# A lower bound on the dopant percolation threshold for enhanced diffusion

**Statement.** Dopants are placed at random, at concentration $C$, on a lattice with $N$ sites per unit volume. They interact through vacancies within a range that contains $z$ lattice sites. Then, with probability one, no infinite interacting cluster exists while

$$\frac{C}{N}<\frac{1}{z-1}.$$

**Premises and conventions.**

- The lattice is infinite and its sites are equivalent. Two distinct sites are *linked* when their distance is at most $R$. Each site is linked to $z\ge3$ others, occupied or not, and any two sites can be joined by a succession of links.
- Each site holds a dopant with probability $p=C/N$, independently of all other sites. Thus $C$ counts dopants on lattice sites. The arrangement is held fixed.
- A *cluster* consists of a dopant and all dopants that can be reached from it by links between occupied sites.
- Enhanced diffusion is modelled as the passage of a vacancy from one dopant directly to a linked dopant. A vacancy moving in this way stays within one cluster, so transport over unbounded distances by this channel requires an infinite cluster.
- $\theta(p)$ is the probability that a given dopant belongs to an infinite cluster. The threshold $p_c$ is the infimum of the values of $p$ with $\theta(p)>0$, and $C_c=Np_c$.

## Problem 1. Beside "z − 1": what is being counted?

A *chain* of $n$ steps is a sequence of distinct sites $x_0,x_1,\dots,x_n$ in which consecutive sites are linked. Find an upper bound on the number $c_n$ of chains of $n$ steps that start at a given site $x_0$.

**Solution.** The first step has $z$ possible ends. At each later step the current site again has $z$ links, but one of them leads back to the site just left, which a chain may not repeat. At most $z-1$ choices remain, so

$$c_n\le z\,(z-1)^{n-1},\qquad n\ge1. \tag{1}$$

The right side counts all walks without an immediate reversal. These include walks that return to an earlier site around a loop, which are not chains. Loops therefore lower $c_n$ relative to the right side, and (1) holds without any assumption that the lattice is free of them.

## Problem 2. Beside "cluster": may overlapping chains be added up?

Let $x_0$ hold a dopant. Bound the probability $P_n$ that at least one chain of $n$ steps from $x_0$ has dopants on all its sites. Different chains can share sites, so their occupations are not independent.

**Solution.** Take one chain. Its sites $x_1,\dots,x_n$ are distinct, so by independence they are all occupied with probability $p^n$. The site $x_0$ supplies no factor because its occupation is given. Distinctness is needed here: a walk that visits a site twice would contain fewer than $n$ independent factors.

Give each chain a variable equal to 1 if the chain is fully occupied and 0 otherwise, and let $X_n$ be the sum of these variables. The mean of a sum is the sum of the means whether or not the terms are independent. Hence

$$\langle X_n\rangle=c_n\,p^n .$$

Since $X_n$ takes non-negative integer values,

$$P_n=\sum_{m\ge1}\Pr(X_n=m)\le\sum_{m\ge1}m\Pr(X_n=m)=\langle X_n\rangle .$$

Inserting (1) gives

$$P_n\le zp\,[(z-1)p]^{\,n-1}. \tag{2}$$

For $n=1$ the two sides can be compared directly. The number of occupied linked sites is binomial with mean $zp$, and $P_1=1-(1-p)^z$. The difference $zp-P_1$ arises from arrangements with two or more occupied linked sites, which count once in the probability and several times in the mean.

## Problem 3. Beside "no infinite cluster": from one dopant to the whole crystal

Show that $\theta(p)=0$ when $(z-1)p<1$. Then show that no infinite cluster exists anywhere, although the crystal offers infinitely many starting points.

**Solution.** By (1), the number of sites that can be reached from $x_0$ in fewer than $n$ steps is finite. An infinite cluster containing $x_0$ must therefore contain a dopant outside this set. An occupied chain leading to that dopant has at least $n$ steps, and its first $n$ steps form an occupied chain of $n$ steps. Consequently, for every $n$,

$$\theta(p)\le P_n\le zp\,[(z-1)p]^{\,n-1}.$$

The left side does not depend on $n$. If $(z-1)p<1$, the right side tends to zero as $n\to\infty$, and so $\theta(p)=0$.

Now label the sites $1,2,3,\dots$, and let $A_k$ be the event that site $k$ is occupied and belongs to an infinite cluster. Each $A_k$ has probability $p\,\theta(p)=0$. The probability of a countable union is at most the sum of the probabilities, so

$$\Pr(\text{an infinite cluster exists})\le\sum_{k=1}^{\infty}\Pr(A_k)=0 .$$

The limit in $n$ was taken first, for each site separately, which makes every term of this sum zero. The statement is proved, and by the definition of the threshold

$$\boxed{\;p_c\ge\frac{1}{z-1},\qquad C_c\ge\frac{N}{z-1}\;} \tag{3}$$

## Problem 4. Beside "randomly placed": what does independence supply?

(a) Allow correlated occupations, but suppose that the probability for a site to be occupied, given that any finite set of other sites is occupied, is at most $gp$ with a constant $g\ge1$. Find the bound that replaces (3).

(b) Show that the site fraction alone gives no bound if the arrangement is unrestricted.

**Solution.** (a) Independence entered through the factor $p^n$ in Problem 2. Write the probability that a chain is occupied as a product of conditional probabilities, adding one site at a time. Each factor is at most $gp$, so the product is at most $(gp)^n$. The remaining steps are unchanged, and an infinite cluster is excluded for

$$p<\frac{1}{g\,(z-1)} .$$

Independent placement is the case $g=1$.

(b) Join a site to one of its lattice translates by a path of links, and repeat this path periodically. Fill the sites of the resulting line with dopants and leave all others empty. The dopants form an infinite cluster. A cube of edge $\ell$ contains a number of them that grows at most in proportion to $\ell$, while it contains about $N\ell^3$ sites. The site fraction tends to zero as $\ell\to\infty$. A premise about the statistics of placement is therefore necessary for (3).

## Problem 5. Beside "below": how large are the finite clusters?

Return to independent placement with $(z-1)p<1$.

(a) Bound the mean number $S$ of dopants in the cluster of a given dopant, that dopant included.

(b) A region of volume $V$ contains $NV$ sites. Bound the probability $W$ that some dopant in it shares a cluster with a dopant at a distance $L$ or more.

**Solution.** (a) Each other member of the cluster is the end of at least one occupied chain from $x_0$, and different members are ends of different chains. The cluster therefore has at most $1+\sum_{n\ge1}X_n$ members. Taking the mean and summing the geometric series,

$$S\le1+zp\sum_{n=1}^{\infty}[(z-1)p]^{\,n-1}=1+\frac{zp}{1-(z-1)p}.$$

The cluster contains at least $x_0$ and the dopants directly linked to it, whose mean number is $zp$. Together,

$$1+zp\le S\le\frac{1+p}{1-(z-1)p}. \tag{4}$$

The two sides agree to first order in $p$. The upper bound diverges at $p=1/(z-1)$, but a diverging upper bound does not force $S$ to diverge.

(b) One step covers a distance of at most $R$. A chain that covers the distance $L$ thus has at least

$$n_L=\lceil L/R\rceil$$

steps, where the brackets denote rounding up to an integer. A given site is occupied and starts an occupied chain of $n_L$ steps with probability $pP_{n_L}$. Adding over the $NV$ sites and using (2),

$$W\le CV\,zp\,[(z-1)p]^{\,n_L-1}. \tag{5}$$

The bound grows linearly with the volume and falls exponentially with the number of steps. It restricts transport across a finite distance, on which (3) makes no statement.

## Problem 6. Beside "1/(z − 1)": can z alone give a better bound?

Problems 1 to 3 use no geometry beyond the number of links per site, so they hold on any infinite connected network with $z$ links per site. Find the threshold of such a network without loops, the Bethe tree.

**Solution.** Removing $x_0$ splits the tree into $z$ branches that share no sites. Let $q_n$ be the probability that a given branch does not continue $x_0$ into an occupied chain of $n$ steps, with $q_0=0$.

A branch fails to provide $n+1$ steps in one of two ways. Either its first site is empty, or that site is occupied and all its $z-1$ onward branches fail to provide $n$ steps. The onward branches are independent, so

$$q_{n+1}=f(q_n),\qquad f(q)=1-p+p\,q^{\,z-1}.$$

The function $f$ increases on $[0,1]$. Starting from zero, the sequence $q_n$ therefore rises and cannot pass a fixed point of $f$. It converges to the smallest solution $q_*$ of $q=f(q)$ in that interval. The cluster is infinite precisely when occupied chains of all lengths start at $x_0$, which gives

$$\theta=1-q_*^{\,z},\qquad q_*=1-p+p\,q_*^{\,z-1}. \tag{6}$$

Now $f(1)=1$ and $f'(1)=(z-1)p$. If $(z-1)p>1$, then $f(q)<q$ just below $q=1$. Since $f(0)\ge0$, continuity gives a fixed point below 1, and $\theta>0$. Combined with (3), this shows that the tree has

$$p_c=\frac{1}{z-1}.$$

No larger bound can hold for all networks with $z$ links per site. An improvement must use more information about the links.

## Problem 7. Beside "while": does an infinite cluster appear at the bound?

Suppose that the two ends of every link have at least $t$ linked sites in common, so that every link belongs to at least $t$ triangles. Derive a stronger bound.

**Solution.** Join two members of a cluster by an occupied chain with the fewest possible steps. In this chain $x_{k-1}$ and $x_{k+1}$ are not linked, because otherwise $x_k$ could be dropped and a shorter occupied chain would remain. It is therefore enough to count chains that have no such shortcut.

After a step from $x_{k-1}$ to $x_k$, the next site must differ from $x_{k-1}$ and from the sites linked to both $x_{k-1}$ and $x_k$. This leaves at most

$$b=z-1-t$$

choices. There are thus at most $zb^{\,n-1}$ chains of $n$ steps without a shortcut, and each is occupied with probability $p^n$.

Every member of a cluster other than $x_0$ is reached by such a chain, and any initial part of such a chain is again free of shortcuts. The arguments of Problems 3 and 5 then apply with the new count:

$$p_c\ge\frac1b,\qquad S\le1+\frac{zp}{1-bp},\qquad W\le CV\,zp\,(bp)^{\,n_L-1}, \tag{7}$$

where the bound on $S$ requires $bp<1$. Setting $t=0$ recovers (3), (5) and the upper bound in (4).

For $t\ge1$ the threshold lies strictly above $1/(z-1)$. On such a lattice, reaching $C=N/(z-1)$ is necessary for an infinite cluster but is not sufficient.

## Problem 8. Beside "z = 28": the diamond lattice through third neighbors

Count the sites in the first three neighbor shells of the diamond lattice, and find $R$ and $t$ for links that reach through the third shell.

**Solution.** Measure coordinates in units of $a/4$, where $a$ is the edge of the cubic cell. The lattice consists of two sets of integer triples:

- sublattice A, with all coordinates even and their sum divisible by 4;
- sublattice B, with all coordinates odd and their sum equal to 3 modulo 4.

The cell contains eight sites, so $N=8/a^3$. The inversion $\mathbf r\to(1,1,1)-\mathbf r$ exchanges the sublattices, so it suffices to count around the origin. Let $d^2$ be the squared distance from it.

Odd triples with $d^2\le11$ are the 8 of type $(\pm1,\pm1,\pm1)$ and the 24 of type $(\pm3,\pm1,\pm1)$, permutations included. Reversing all signs exchanges the coordinate sums 1 and 3 modulo 4, so half of each type are sites. This gives 4 sites at $d^2=3$ and 12 at $d^2=11$.

Among the nonzero even triples with $d^2\le11$, those of type $(\pm2,0,0)$ fail the sum rule. All 12 of type $(\pm2,\pm2,0)$ satisfy it and lie at $d^2=8$. Hence

$$z=4+12+12=28,\qquad R=\frac{\sqrt{11}}{4}\,a,\qquad a=\left(\frac{8}{N}\right)^{1/3}. \tag{8}$$

To find $t$, note that permutations of the coordinates and sign changes of two coordinates preserve the lattice. They carry any site of a shell into any other site of that shell, so one representative $\mathbf v$ per shell is enough. Another site $\mathbf u$ of the three shells is linked to $\mathbf v$ when

$$|\mathbf u|^2+|\mathbf v|^2-2\,\mathbf u\cdot\mathbf v\le11 .$$

For $\mathbf v=(1,1,1)$, the condition admits the other three sites of shell 1, the nine sites of shell 2 with coordinate sum 0 or 4, and the six sites of shell 3 with coordinate sum 3.

For $\mathbf v=(2,2,0)$, it admits the three sites of shell 1 with $u_x+u_y\ge0$. In shells 2 and 3 it requires $u_x+u_y\ge2$, which leaves four sites other than $\mathbf v$ in shell 2 and five in shell 3.

For $\mathbf v=(-3,1,1)$, it admits $(-1,1,-1)$ and $(-1,-1,1)$ in shell 1. In shell 2 it admits $(-2,\pm2,0)$, $(-2,0,\pm2)$ and $(0,2,2)$. In shell 3 it admits $(-3,-1,-1)$, $(-1,3,1)$ and $(-1,1,3)$.

| Link from the origin to | Common sites in shell 1 | In shell 2 | In shell 3 | Total |
|---|---|---|---|---|
| $(1,1,1)$ | 3 | 9 | 6 | 18 |
| $(2,2,0)$ | 3 | 4 | 5 | 12 |
| $(-3,1,1)$ | 2 | 5 | 3 | 10 |

The smallest total is $t=10$, so $b=28-1-10=17$.

## Problem 9. Arsenic in silicon linked through third neighbors

Model the silicon host as a diamond lattice with an assumed site density of 5 × 10²² cm$^{-3}$. Assume that arsenic atoms occupy its sites independently and interact through vacancies out to third neighbors, so that $z=28$. The results below belong to this model.

(a) Below what concentration is an infinite arsenic cluster excluded?

(b) Bound the mean cluster size at $C_1$ = 2 × 10²⁰ cm$^{-3}$, $C_2$ = 10²¹ cm$^{-3}$ and $C_3$ = 2.5 × 10²¹ cm$^{-3}$.

(c) At $C_1$ and $C_2$, bound the probability that a cluster reaches a distance $L$ = 10 nm from some dopant in a volume $V$ = 10⁻¹⁴ cm$^3$.

(d) How many sites would the interaction range have to contain for an infinite cluster to be possible at $C_1$?

**Solution.** (a) With $z=28$, the bound (3) excludes an infinite cluster for site fractions below $1/27$, or 3.70 percent. The corresponding concentration is $N/27$ = 1.85 × 10²¹ cm$^{-3}$.

The triangles of Problem 8 extend the excluded range, through (7), to site fractions below $1/17$, or 5.88 percent. This corresponds to $N/17$ = 2.94 × 10²¹ cm$^{-3}$. The two site fractions follow from the lattice and the link range, while the concentrations also depend on the assumed $N$.

(b) Equations (4) and (7) give the following values.

| Quantity | At $C_1$ | At $C_2$ | At $C_3$ |
|---|---|---|---|
| $p$ | 0.00400 | 0.0200 | 0.0500 |
| $27p$ | 0.108 | 0.540 | 1.35 |
| $17p$ | 0.0680 | 0.340 | 0.850 |
| Lower bound on $S$ from (4) | 1.112 | 1.560 | 2.400 |
| Upper bound on $S$ from (4) | 1.126 | 2.217 | none |
| Upper bound on $S$ from (7) | 1.120 | 1.848 | 10.33 |

At $C_1$ and $C_2$, the cluster of a given arsenic atom contains on average fewer than two atoms. At $C_3$ the product $27p$ exceeds 1, so (3) leaves the question open. On a Bethe tree with the same $z$ and $p$, equation (6) gives $q_*$ = 0.9758 and $\theta$ = 0.50. On the diamond lattice $17p$ is still below 1, so $\theta=0$. Treating $1/(z-1)$ as the threshold itself would thus predict an infinite cluster at $C_3$ where the model has none.

The concentration $C$ is varied continuously in the figure, at fixed $z$ = 28, $b$ = 17 and $N$ = 5 × 10²² cm$^{-3}$, and the three bounds are drawn for $1/S$, so that upper and lower bounds exchange roles. The curves agree at low concentration, and the true $1/S$ lies between the top curve and the middle one. The lower bound from (4) reaches zero at $N/(z-1)$ = 1.85 × 10²¹ cm$^{-3}$, while the one from (7), which uses the triangles, stays positive and keeps $S$ finite below $N/b$ = 2.94 × 10²¹ cm$^{-3}$.

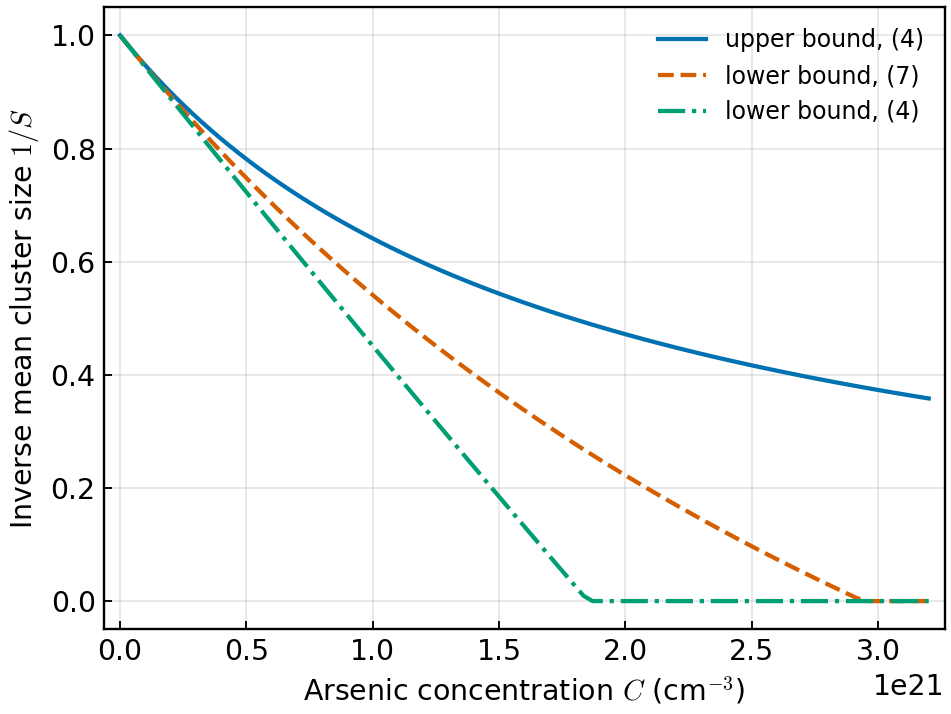

(c) Equation (8) gives $a$ = 0.543 nm and $R$ = 0.450 nm. A chain covering the distance $L$ needs at least $n_L$ = 23 steps.

At $C_1$, the bound (5) limits $W$ to 1.2 × 10⁻¹⁶. At $C_2$, the right side of (5) is 7.3, which exceeds 1 and so does not restrict a probability. The stronger bound (7) limits $W$ at $C_2$ to 2.8 × 10⁻⁴. At both concentrations, the probability that the region holds even one dopant connected over the distance $L$ is below one in a thousand.

(d) By (3), an infinite cluster requires $(z-1)p\ge1$, that is,

$$z\ge1+\frac{N}{C}.$$

At $C_1$ the range would have to contain at least 251 sites, against the 28 of the first three shells. An enhancement of diffusion at $C_1$ therefore cannot be attributed to an infinite cluster of randomly placed arsenic atoms linked through third neighbors. In this model the count of sites alone rules out such a cluster below 1.85 × 10²¹ cm$^{-3}$, and the count of triangles rules it out below 2.94 × 10²¹ cm$^{-3}$.